Silane splitting into SiH₂ + H₂, small-basis Hartree–Fock. On the symmetric route, H₂ leaves straight along the twofold axis, and an electron pair must change orbital symmetry. At the crossing found, the configurations before and after that change, R and P, have equal energy $E$. Electron repulsion couples them with strength $H_{RP}$, and the black dots are the two mixed energies.

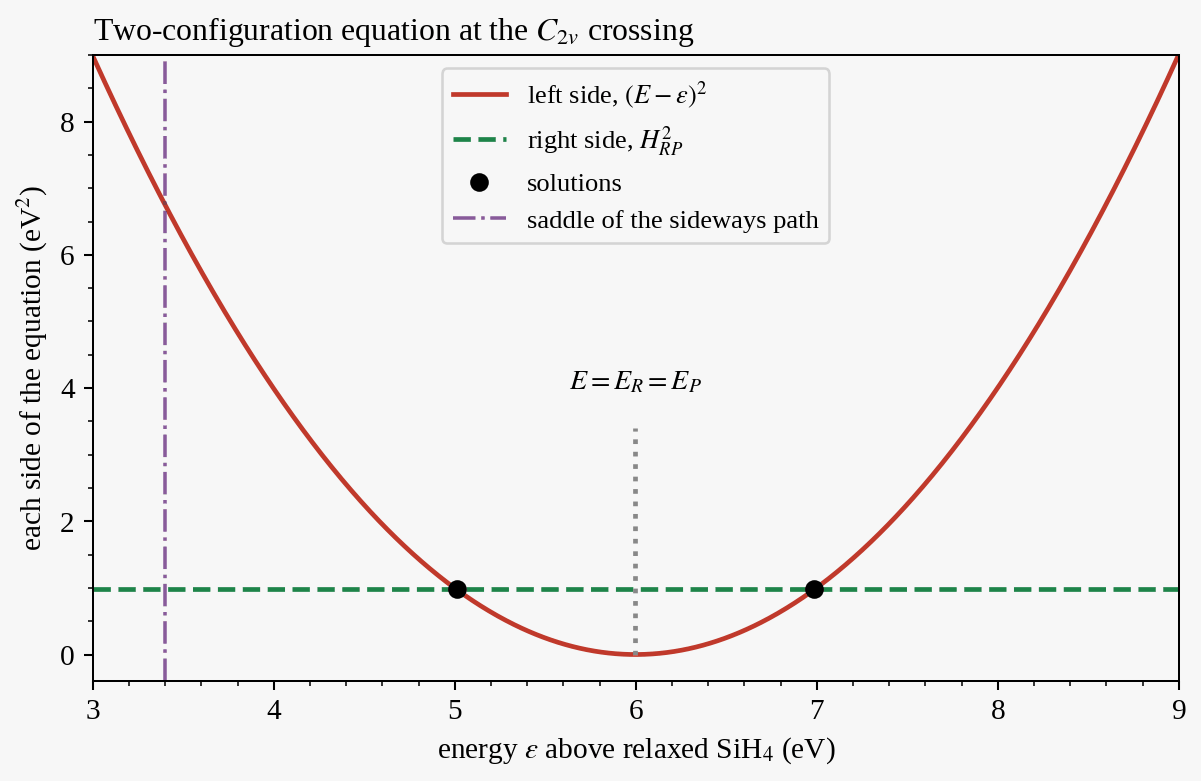

The left dot is still well to the right of the purple line, the barrier top when H₂ leaves sideways. Could somewhat stronger mixing close that gap?

The graph can answer. To bring the lower solution to the purple line, I'd have to raise the green line until it meets the red curve there. Along the purple line, red is about 7 times as high as green. But the heights are squares of energies, so the coupling must grow by

$$\sqrt{7}\approx 2.6$$

The present coupling is half the spacing of the dots. Multiplying that by 2.6 gives the coupling needed, in eV.

So a modest correction to $H_{RP}$ won't do. The dots do assume frozen orbitals, so I checked: reoptimizing them for the mixed state at this geometry brings the lower energy to 4.75 eV. Mark that on the axis: most of the gap remains.